**Question.** A symmetric lattice has two straight arms $Z_a$ and two crossed arms $Z_b$. Find its transmission and balance condition, then the limits and crossovers for a model ScAlN filter with 100 Ω differential ports.

**Conventions.** Time dependence is $e^{j\omega t}$. Both ports have the real reference impedance $Z_0>0$.

### 1. Transmission and dimensional analysis

Equal port voltages leave the straight arms without current, so each port sees $Z_b$. Opposite port voltages leave the crossed arms without current, so each port sees $Z_a$. The modal reflections are $\Gamma_i=(Z_i-Z_0)/(Z_i+Z_0)$, and $S_{21}=(\Gamma_b-\Gamma_a)/2$, $S_{11}=(\Gamma_b+\Gamma_a)/2$.

Three impedances form two dimensionless groups, $a=Z_a/Z_0$ and $b=Z_b/Z_0$:

$$S_{21}=\frac{b-a}{(1+a)(1+b)}=\frac1{1+a}-\frac1{1+b},\qquad S_{11}=\frac{ab-1}{(1+a)(1+b)}.$$

For finite passive arms, match ($S_{11}=0$) requires $Z_aZ_b=Z_0^2$, and balance of the bridge ($S_{21}=0$) requires $Z_a=Z_b$.

### 2. Limits in the impedances

The arms enter separately. For either arm $z=a,b$,

$$\frac1{1+z}=1-z+\dots\ (|z|\ll1),\qquad \frac1{1+z}=\frac1z-\frac1{z^2}+\dots\ (|z|\gg1).$$

The leading terms have equal magnitude at $|z|=1$, the crossover $|Z_i|=Z_0$.

For fixed, finite, nonzero and unequal arms:

- Small $Z_0$: $S_{21}=Z_0(Z_a^{-1}-Z_b^{-1})-Z_0^2(Z_a^{-2}-Z_b^{-2})+\dots$
- Large $Z_0$: $S_{21}=(Z_b-Z_a)/Z_0-(Z_b^2-Z_a^2)/Z_0^2+\dots$

The leading terms have equal magnitude at $Z_0^2=|Z_aZ_b|$. For a positive product this is the match condition.

### 3. Resonator arms

Let each arm be a lossless resonator with clamped capacitance $C$:

$$Z=\frac1{j\omega C}\,\frac{\omega_s^2-\omega^2}{\omega_p^2-\omega^2},\qquad r=\frac{\omega_p}{\omega_s}>1.$$

Place the series resonance of $Z_a$ and the parallel resonance of $Z_b$ at $\omega_0$. There $a=0$ and $1/b=0$, so $S_{21}=1$ for any $C$. Nearby, $S_{11}\approx a-1/b$. Its first-order term vanishes if $Z_aZ_b\to Z_0^2$, which gives

$$C=\frac1{r\omega_0Z_0}.$$

With $x=\omega/\omega_0$,

$$a=-\frac{jr(1-x^2)}{x(r^2-x^2)},\qquad b=-\frac{j(1-r^2x^2)}{rx(1-x^2)}.$$

Substitution shows $a(1/x)=1/b(x)^*$, hence $S_{21}(1/x)=S_{21}(x)^*$. Expansion gives:

| Regime | $S_{21}$ |
|---|---|
| $x\to0$ | $-j\,\dfrac{(r^2-1)^2}{r}\,x^3(1-2jrx+\dots)$ |
| $x\to1$ | $1-\dfrac{4jr}{r^2-1}(x-1)+\dots$ |
| $x\to\infty$ | $j\,\dfrac{(r^2-1)^2}{r}\,x^{-3}(1+2jr/x+\dots)$ |
| $r\to1$, fixed $x\ne1$ | $\dfrac{4jx^3(r-1)^2}{(1-x^2)^2(x-j)^2}+\dots$ |
| $r\to\infty$, fixed $x$ | $1+\dfrac{2j(1-x^2)}{rx}+\dots$ |

The upper crossover $|a|=1$ in $1<x<r$ obeys

$$r(x^2-1)=x(r^2-x^2).$$

At fixed $x>1$ the same curve gives the crossover in $r$:

$$r_c=\frac{x^2-1+\sqrt{(x^2-1)^2+4x^4}}{2x}.$$

The lower crossover, $|b|=1$, lies at the reciprocal $x$.

### 4. Numbers

Assume $f_0=\omega_0/2\pi=$ 5 GHz and $r=$ 1.08 for the model. Define loss as $-20\log_{10}|S_{21}|$.

- Matching capacitance: $C=$ 0.295 pF.
- Crossovers: 4.808 GHz and 5.200 GHz, each with a loss of 0.904 dB.
- At 0.5 GHz: the full expression gives a loss of 91.73 dB, and the leading $x^3$ term gives 91.82 dB.

The plot below shows the loss from the full expression around the passband, with $r=$ 1.08, $f_0=$ 5 GHz and the matching capacitance held fixed. The loss falls to zero at $f_0$ and stays below 0.904 dB between the two crossovers, marked by vertical lines; outside them it rises steeply.

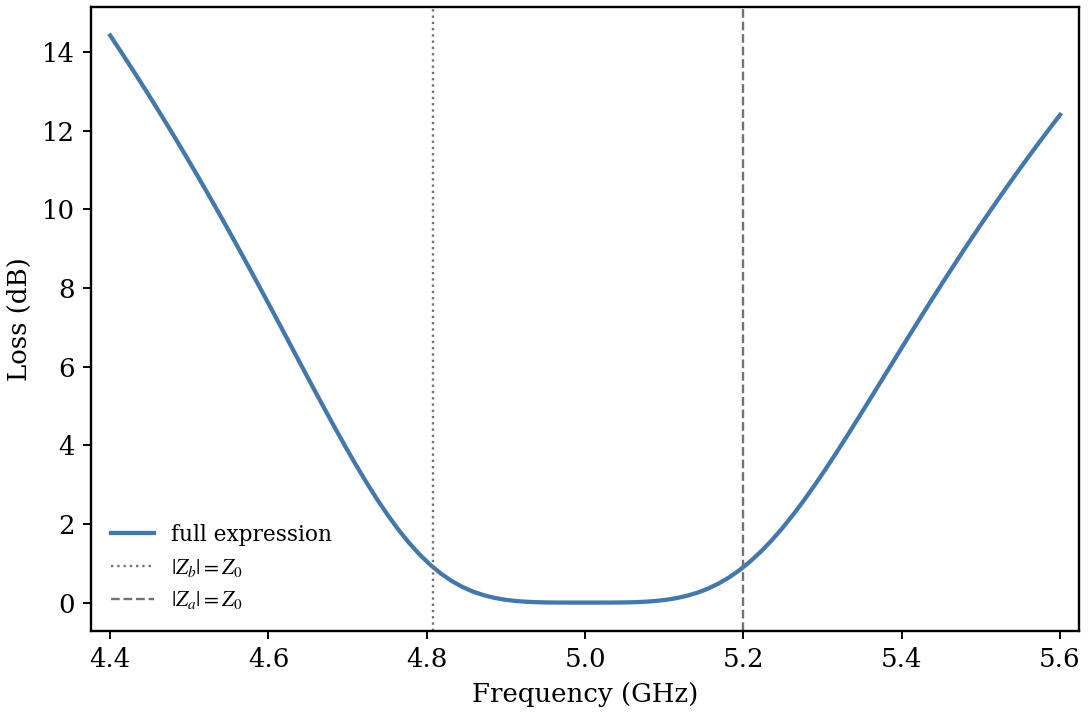

**Answer:** $S_{21}=Z_0(Z_b-Z_a)/[(Z_a+Z_0)(Z_b+Z_0)]$, with balance at $Z_a=Z_b$ and match at $Z_aZ_b=Z_0^2$.